# Why the hole must be round

The deuteron D in an HD molecule feels an electric field gradient along the bond. The electrons' share of it, with the part that is equal in all directions removed, is

$$q_{el}=-\int\rho(\mathbf r)\,\frac{3\cos^2\theta-1}{r^3}\,d^3r ,$$

where $\rho$ is the electron density, $r$ the distance from D and $\theta$ the angle from the bond axis. Because the integrand blows up at D, we cut out a small hole there, integrate outside it, and let the hole shrink. The figure shows how much of $q_{el}$ is thrown away with the hole. The density is a simple model, two undisturbed 1s atoms 1.4 bohr apart.

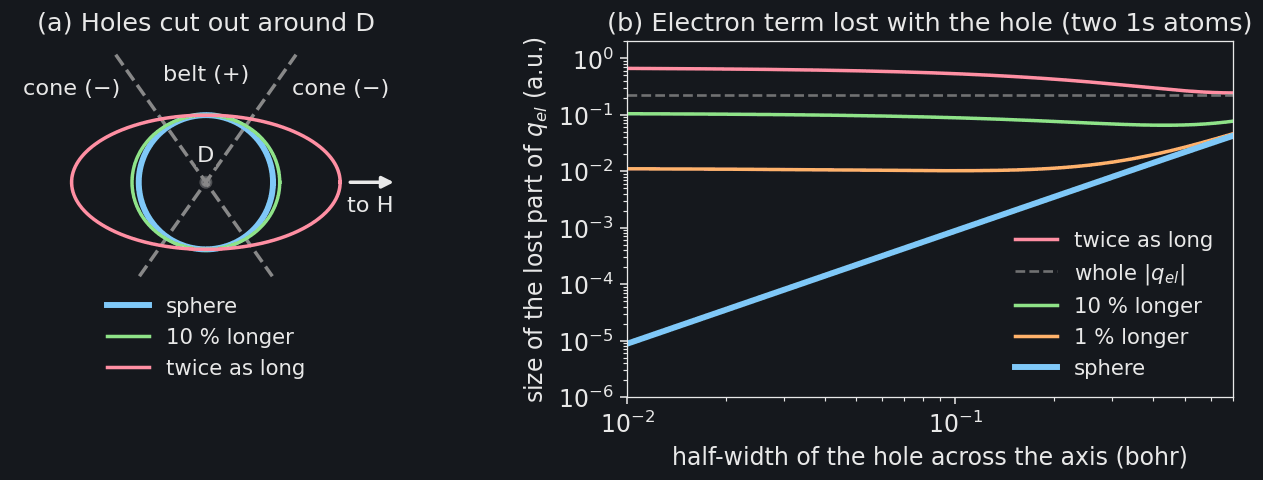

Begin with the light blue line in (b), and count how many powers of ten it falls as the hole shrinks from $10^{-1}$ to $10^{-2}$ bohr. That count is the exponent of the radius in the lost part. It follows from symmetry. In a sphere, the cones and the belt of panel (a) cancel exactly for any density that is spherical about D, which disposes of D's own atom. The other atom's density varies smoothly near D. Its constant part cancels too, and its linear part cancels between opposite sides. The first survivor grows as $r^2$, and $\int_0^a r^2\,dr/r=a^2/2$.

Now follow the other solid curves to the left. They level off: however small these holes become, the loss remains. To see why, look at the sliver between the blue and green outlines in (a). Shrink the drawing tenfold and the sliver's volume falls by $10^3$, while $1/r^3$ grows by $10^3$. Only the shape counts.

The height of a plateau can be predicted. A hole longer by a small fraction $\delta$ reaches out to $r\approx a(1+\delta\cos^2\theta)$, where $a$ is its half-width. Along each direction the sliver adds $\int dr/r\approx\delta\cos^2\theta$, so the size of the loss is

$$2\pi\rho(\mathrm D)\,\delta\int_{-1}^{1}(3c^2-1)\,c^2\,dc=\frac{16\pi}{15}\,\rho(\mathrm D)\,\delta ,\qquad c=\cos\theta .$$

With $\rho(\mathrm D)=0.338$ bohr$^{-3}$ in this model, $\delta=0.01$ gives 0.011. Check it at the left end of the orange curve, then predict the green one yourself.

The pink hole is too long for this approximation, but its sign is clear: the extra volume lies mainly in the cones, where electrons contribute negatively. Compare its left end with the dashed line. The whole $q_{el}$ is also negative, so what remains outside the pink hole must be *positive*. An ever smaller hole of this shape would leave an electron term of the wrong sign.

A long hole is still allowed, provided that the contribution of its contents is added back. The sphere is the convenient choice because its contents may be forgotten in the limit.